SSE estimator for generalized susceptibilities of diagonal operators

STATEMENT

Let H be the Hamiltonian of a finite lattice system with a finite basis {|α⟩}, let β = 1/(k_B T), and let A and B be diagonal in that basis. Stochastic series expansion (SSE) assigns to every configuration an expansion order n and a cyclic sequence of basis states, in which A and B take the values A_p and B_p, p = 0, …, n−1. Then

(1) ∫₀^β ⟨A(τ)B(0)⟩ dτ = ⟨K⟩_W,

with

K = β/(n(n+1)) · [ (Σ_p A_p)(Σ_p B_p) + Σ_p A_p B_p ] for n ≥ 1,
K = β A_0 B_0 for n = 0.

All sums over p run from 0 to n−1. The correlation function at a fixed imaginary time 0 ≤ τ ≤ β is

(2) ⟨A(τ)B(0)⟩ = ⟨ Σ_{m=0}^{n} C(n,m) (τ/β)^m (1−τ/β)^(n−m) c_m ⟩_W,

with

c_m = (1/n) Σ_p A_{p+m} B_p for n ≥ 1,
c_0 = A_0 B_0 for n = 0.

Here C(n,m) is the binomial coefficient and slot indexes are taken modulo n.

PREMISES AND CONVENTIONS

Thermal averages are ⟨X⟩ = Tr[e^(−βH) X]/Z with Z = Tr e^(−βH), and A(τ) = e^(τH) A e^(−τH).

A real constant c is chosen and the operator M = c − H is split into terms, M = Σ_b H_b. Each H_b maps a basis state either to zero or to a multiple of one basis state.

A configuration consists of a basis state |α⟩ and a string b_1, …, b_n. Its weight is

W = (β^n/n!) ⟨α| H_{b_n} … H_{b_1} |α⟩.

For a nonzero weight, the state reached after the first p operators is a multiple of one basis state |α(p)⟩, with α(0) = α(n) = α. The slot values are A_p = ⟨α(p)|A|α(p)⟩ and B_p = ⟨α(p)|B|α(p)⟩. The average ⟨K⟩_W means Σ W K / Σ W over all configurations. The order n counts the factors H_b; unit operators that pad a string to a fixed length are removed before the slots are numbered.

Since the basis is finite, the exponential series converge absolutely, and sums and τ-integrals may be interchanged.

PROOF

Step 1: place the operators. Inserting A(τ) and combining the first two exponentials gives

Z ⟨A(τ)B(0)⟩ = Tr[ e^(−(β−τ)H) A e^(−τH) B ].

Multiplying both sides by e^(βc) replaces −H by M in both exponentials:

e^(βc) Z ⟨A(τ)B(0)⟩ = Tr[ e^((β−τ)M) A e^(τM) B ].

The prefactor on the left is e^(βc) Z = Tr e^(βM) = Σ_n (β^n/n!) Tr M^n. Writing M^n as a sum over strings turns this into Σ W, the denominator of ⟨…⟩_W.

Step 2: expand both exponentials. Let m be the power of M from e^(τM) and n−m the power from e^((β−τ)M). The coefficient of Tr[M^(n−m) A M^m B] is

τ^m (β−τ)^(n−m) / (m! (n−m)!) = (β^n/n!) C(n,m) (τ/β)^m (1−τ/β)^(n−m).

Thus n is the total order and m is the number of Hamiltonian operators between B and A.

Step 3: read off the slot values. Inserting M = Σ_b H_b gives

Tr[M^(n−m) A M^m B] = Σ_{α, b_1…b_n} A_m B_0 ⟨α| H_{b_n} … H_{b_1} |α⟩.

B acts on α(0) and contributes B_0. After m operators A acts on α(m) and contributes A_m. For m = n this is A_n = A_0.

Step 4: average over the starting slot. For n ≥ 1, replace the starting state α(0) by α(1) and the string b_1, b_2, …, b_n by b_2, …, b_n, b_1. The matrix elements around the closed sequence are the same factors in a rotated order, so the weight is unchanged. The map is one-to-one on the configurations of nonzero weight and shifts every slot index by one. Averaging over the n rotations therefore replaces A_m B_0 by c_m. For n = 0 there is one slot and nothing to rotate. Division by Σ W proves (2).

Step 5: integrate over imaginary time. With x = τ/β, the beta integral gives

∫₀^β C(n,m) (τ/β)^m (1−τ/β)^(n−m) dτ = β C(n,m) m! (n−m)!/(n+1)! = β/(n+1).

Every separation m thus receives the same weight.

Step 6: sum over the separation. For n ≥ 1, the integrated estimator is

β/(n(n+1)) Σ_p B_p Σ_{m=0}^{n} A_{p+m}.

As m runs from 0 to n−1, the index p+m visits each slot once. The remaining value m = n returns to slot p. Hence

Σ_{m=0}^{n} A_{p+m} = Σ_q A_q + A_p.

Substitution gives the bracket in (1). For n = 0 the integrand is A_0 B_0 at every τ, and its integral is β A_0 B_0. This completes the proof.

THE SAME RESULT FROM UNIFORM TIMES

Give the n ≥ 1 operators of a string times obtained by placing n independent, uniformly distributed points on a circle of length β, with the cyclic order of the string retained and its starting operator assigned at random. The probability that exactly m points fall in an arc of length τ is the binomial weight in (2), and the arc starts in each of the n slots with equal probability. Equation (2) is therefore the average over these times.

Let ℓ_p be the duration of slot p. The durations are uniformly distributed on the set ℓ_p ≥ 0, Σ_p ℓ_p = β, and the Dirichlet integral gives

E[ℓ_p ℓ_q] = β² (1 + δ_pq)/(n(n+1)).

Averaging the time integral over the position of B as well gives (1/β) Σ_{p,q} A_p B_q E[ℓ_p ℓ_q], which is K. The term Σ_p A_p B_p thus comes from the extra factor of two in the mean square duration of a slot.

CHARGE SUSCEPTIBILITY

For a translation-invariant ring of L sites, with L even, define the staggered charge ρ = Σ_j (−1)^j n_j, where n_j counts the electrons of both spins on site j. A translation by one site changes the sign of ρ and leaves H unchanged, so ⟨ρ⟩ = 0. The susceptibility per site at wave number π is

χ = (1/L) ∫₀^β ⟨ρ(τ)ρ(0)⟩ dτ.

Setting A = B = ρ in (1) gives its estimator for n ≥ 1:

(3) χ = ⟨ β/(L n(n+1)) · [ (Σ_p ρ_p)² + Σ_p ρ_p² ] ⟩_W,

with βρ_0²/L in place of the expression in the average when n = 0.

The same quantity is a static response. Let Z(f) = Tr e^(−β(H−fρ)). Its first derivative is β Tr[ρ e^(−β(H−fρ))]. Differentiating the remaining exponential by Duhamel's formula gives, at f = 0,

Z″(0) = β Z(0) ∫₀^β ⟨ρ(τ)ρ(0)⟩ dτ.

Because Z′(0) = 0, it follows that

(4) χ = (1/(βL)) ∂² ln Z/∂f² at f = 0.

NUMERICAL ILLUSTRATION: A QUARTER-FILLED QUANTUM-DOT RING

Take a model ring of L = 4 gate-defined semiconductor quantum dots with one orbital per dot. One spin-up and one spin-down electron occupy the ring, so 2 of the 8 spin-orbitals are filled. The ensemble has these fixed particle numbers, and the extended Hubbard Hamiltonian is

H = −t Σ_{j,σ} (c†_{j+1,σ} c_{j,σ} + h.c.) + U Σ_j n_{j↑} n_{j↓} + V Σ_j n_j n_{j+1}.

The assumed parameters are t = 0.1 meV, U = 0.6 meV and V = 0.2 meV. The temperature is 2 K, so k_B T = 0.172 meV.

The 16 basis states |i,j⟩ = c†_{i↑} c†_{j↓}|0⟩ are labelled by the two electron positions. The interaction energy is U for i = j, V for neighbouring dots and 0 for opposite dots. The staggered charge is (−1)^i + (−1)^j. With one electron per spin, a hop replaces one creation operator without a change of sign, also across the bond that closes the ring. Choosing c = U makes every matrix element of M nonnegative, because U > V > 0 and t > 0. With the diagonal part of M kept as one term H_b and each hop as a separate term, all SSE weights are then nonnegative.

The system is small enough to sum over configurations instead of sampling them. By Steps 2 to 5, the configurations of order n contribute β^(n+1) G_n/(n+1)! to the numerator of Lχ, where

G_n = Σ_{m=0}^{n} Tr[M^(n−m) ρ M^m ρ].

Therefore

χ = (1/L) · [ Σ_n β^(n+1) G_n/(n+1)! ] / [ Σ_n β^n Tr M^n/n! ].

Keeping powers of β up to 30 in both sums gives

χ = 2.94 per meV and per dot.

Numerical differentiation of ln Z(f) in (4) gives 2.94 per meV and per dot.

The part of χ due to the second term in (3) follows from the same trace algebra. At order n ≥ 1, the string sum of Σ_p ρ_p² is n Tr[M^n ρ²], so this term contributes β^(n+1) Tr[M^n ρ²]/(n+1)! to the numerator of Lχ. Summed over n ≥ 1, it supplies 24.9 percent of χ for the chosen c. Omitting it would lower the result by that percentage.

For comparison, the equal-time expression β⟨ρ²⟩/L equals 3.41 per meV and per dot. The susceptibility of this model is smaller, so the equal-time fluctuation cannot replace the imaginary-time integral here.

The gap between the equal-time expression and the susceptibility widens steadily on cooling: the former keeps rising steeply, while χ levels off. Both are plotted against temperature for the same ring, with t = 0.1 meV, U = 0.6 meV and V = 0.2 meV held fixed and χ computed from (4). Towards high temperature the two curves nearly merge.

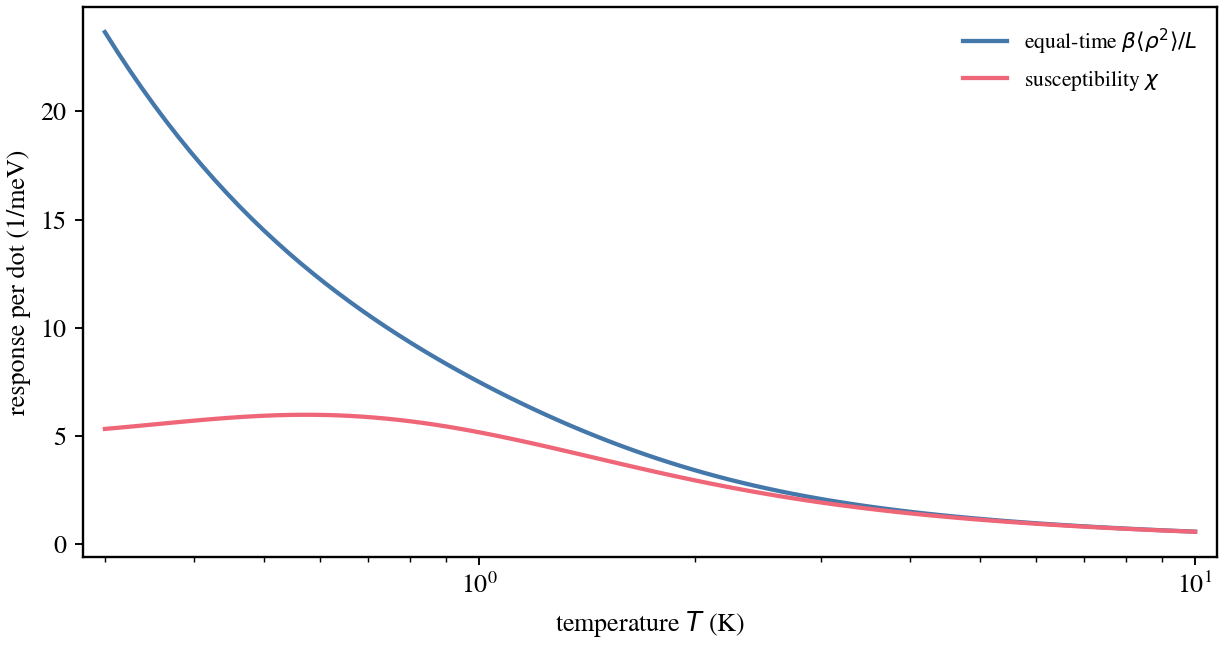

